# Charge-sharing global shutter: response of gain and thermal noise

## Question

A pixel cooled to $T$ = 230 K stores its frame on two grounded metal-insulator-metal capacitors, $C_1$ = 20 fF and $C_2$ = 20 fF. Switch S1 joins the pixel's voltage source to $C_1$, switch S2 joins $C_1$ to $C_2$, and a buffer on $C_2$ drives the column. The sequence is:

1. With both switches closed, the source supplies the reset level $V_r$. Then S2 opens.
2. The source moves to the signal level $V_s$. Then S1 opens.
3. The column reads $V_a$.
4. S2 closes and stays closed, and the column reads $V_b$.

The output is $D=V_a-V_b$, with standard deviation $\sigma_D$. The gain is $g=\langle D\rangle/(V_r-V_s)$, and the noise referred to the sampled voltage is $\sigma=\sigma_D/g$.

Take the capacitors as linear, leak-free and independent of temperature. A closed switch is a resistor with classical Johnson noise; it opens instantly and injects no charge. The source is noiseless and has zero impedance. Buffer and column form a noiseless first-order low-pass filter with unit dc gain and no input capacitance. Every step settles completely. Assumed model parameters are the resistance of S2, $R$ = 10 kΩ, and the column time constant, $\tau_c$ = 100 ns.

Predict by reasoning, then calculate, how $g$ and $\sigma$ respond to each separate change:

- (a) The temperature rises to 300 K at fixed $R$ and $\tau_c$.
- (b) $C_1$ is doubled.
- (c) $C_2$ is doubled.
- (d) The same total capacitance is divided as $C_1:C_2=3:1$.
- (e) $R$ rises to 1000 kΩ.
- (f) S2 reopens after the sharing, before $V_b$ is read.

## Solution

### Gain and noise

**Sampling.** By equipartition, opening S2 leaves an error $n_2$ on $C_2$ with variance $kT/C_2$, where $k$ is Boltzmann's constant. $C_1$ then settles to the new source level and loses its earlier state. Its error $n_1$ is therefore independent of $n_2$, with variance $kT/C_1$. The first reading is $V_a=V_r+n_2$.

**Sharing.** Define $C_t=C_1+C_2$ and $C_s=C_1C_2/C_t$. Closing S2 conserves the charge

$$Q=C_1(V_s+n_1)+C_2(V_r+n_2).$$

With $u=V_2-V_1$ the difference of the capacitor voltages, the voltage on $C_2$ and the stored energy are

$$V_2=\frac{Q}{C_t}+\frac{C_1}{C_t}u,\qquad E=\frac{Q^2}{2C_t}+\frac12C_su^2 .$$

The initial value of $u$ decays with $\tau_s=RC_s$. What remains is the redistribution noise, independent of $n_1$ and $n_2$, with variance $kT/C_s$ and normalised autocorrelation $e^{-|t|/\tau_s}$.

**Filtering.** The column's impulse response is $e^{-t/\tau_c}/\tau_c$. The filtered fluctuation $\bar u$ thus has variance $\eta\,kT/C_s$, where

$$\eta=\int_0^\infty\!\!\int_0^\infty \frac{e^{-(t+t')/\tau_c}}{\tau_c^2}\,e^{-|t-t'|/\tau_s}\,dt\,dt'=\frac{\tau_s}{\tau_s+\tau_c}.$$

**Difference.** Subtracting $V_b=Q/C_t+(C_1/C_t)\bar u$ from $V_a$ gives

$$D=\frac{C_1}{C_t}\,(V_r-V_s+n_2-n_1-\bar u).$$

The independent variances add, so

$$\boxed{g=\frac{C_1}{C_1+C_2},\qquad \sigma^2=kT\left(\frac1{C_1}+\frac1{C_2}\right)(1+\eta).}$$

For a slow column, $\tau_c\gg\tau_s$, this tends to $\sigma^2=kT(1/C_1+1/C_2)$. The starting model has $\tau_s$ = 0.100 ns and a noise $\sigma_0$ = 0.564 mV.

### Predictions by reasoning

Except in (e), take the starting $\eta$ as zero, and keep it zero in (a) to (d).

**(a)** The gain is a capacitance ratio and stays fixed. Every variance is proportional to $T$, so $\sigma$ rises as $\sqrt T$.

**(b)** The signal capacitor carries more weight, and $g$ rises from 1/2 to 2/3. One of two equal variances is halved, so $\sigma$ falls by the factor $\sqrt{3/4}$. The output noise $g\sigma$ nevertheless rises, by $2/\sqrt3$.

**(c)** The reset capacitor dilutes the signal more, and $g$ falls to 1/3. Since $\sigma$ is symmetric in the capacitances, it falls as in (b). The output noise falls by the factor $1/\sqrt3$.

**(d)** The gain rises to 3/4. At fixed total capacitance $\sigma^2=kT/[C_t\,g(1-g)]$, which is least for equal capacitors. Here $g(1-g)$ drops from 1/4 to 3/16, so $\sigma$ rises by $\sqrt{4/3}$.

**(e)** Neither $g$ nor the variances of $n_1$, $n_2$ and $u$ contain $R$. A larger $R$ slows the fluctuation, so more of it passes the column. To first order in $\tau_s/\tau_c$, the relative rise of $\sigma$ is $\Delta\tau_s/(2\tau_c)$, where $\Delta\tau_s$ is the increase of $\tau_s$.

**(f)** Reopening freezes $u$ at a random value of zero mean, so $g$ is unchanged. A constant passes the filter in full, which sets $\eta=1$. The variance doubles and $\sigma$ rises by $\sqrt2$.

### Calculation

The calculated columns use the boxed result with each case's own $\eta$.

| Case | $g$ | $\eta$ | $\sigma$ (mV) | $\sigma_D$ (mV) | $\sigma/\sigma_0$ predicted | $\sigma/\sigma_0$ calculated |
|---|---|---|---|---|---|---|
| Start | 0.500 | 9.99 × 10⁻⁴ | 0.564 | 0.282 | 1 | 1 |
| (a) | 0.500 | 9.99 × 10⁻⁴ | 0.644 | 0.322 | 1.142 | 1.142 |
| (b) | 0.667 | 0.00133 | 0.488 | 0.326 | 0.866 | 0.866 |
| (c) | 0.333 | 0.00133 | 0.488 | 0.163 | 0.866 | 0.866 |
| (d) | 0.750 | 7.49 × 10⁻⁴ | 0.651 | 0.488 | 1.155 | 1.155 |
| (e) | 0.500 | 0.0909 | 0.589 | 0.294 | 1.050 | 1.044 |
| (f) | 0.500 | 1 | 0.797 | 0.398 | 1.414 | 1.414 |

The predicted ratios agree with the calculated ones to one part in a thousand, except in (e). There $\tau_s/\tau_c$ = 0.100, and the first-order estimate overstates the rise.

The resistance $R$ of S2 is varied in the plot of $\sigma$, with $T$ = 230 K, $C_1$ = 20 fF, $C_2$ = 20 fF and $\tau_c$ = 100 ns held fixed. With S2 left closed, $\sigma$ rises from the slow-column limit of 0.564 mV and levels off towards 0.797 mV, the value for a reopened switch. The two regimes meet at $\tau_s=\tau_c$, or $R$ = 10 MΩ, where half of the redistribution variance passes the column.

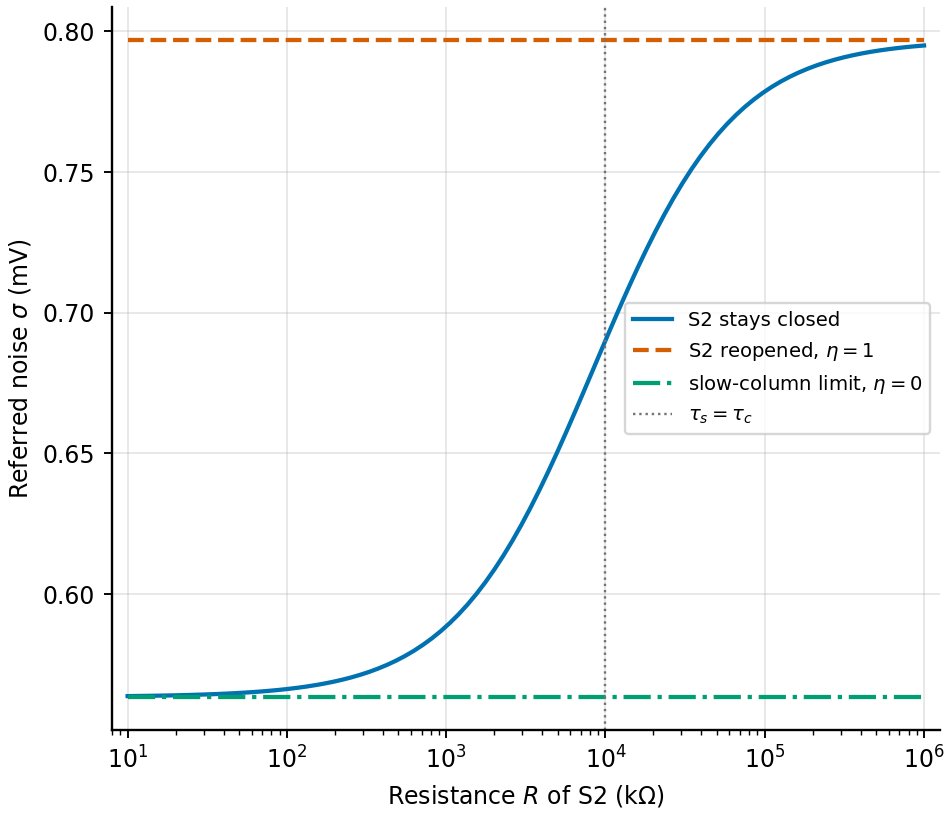

Reopening S2 raises $\sigma$ most among the six changes. With S2 left closed, the model pixel would have to warm to 460 K to reach the same noise.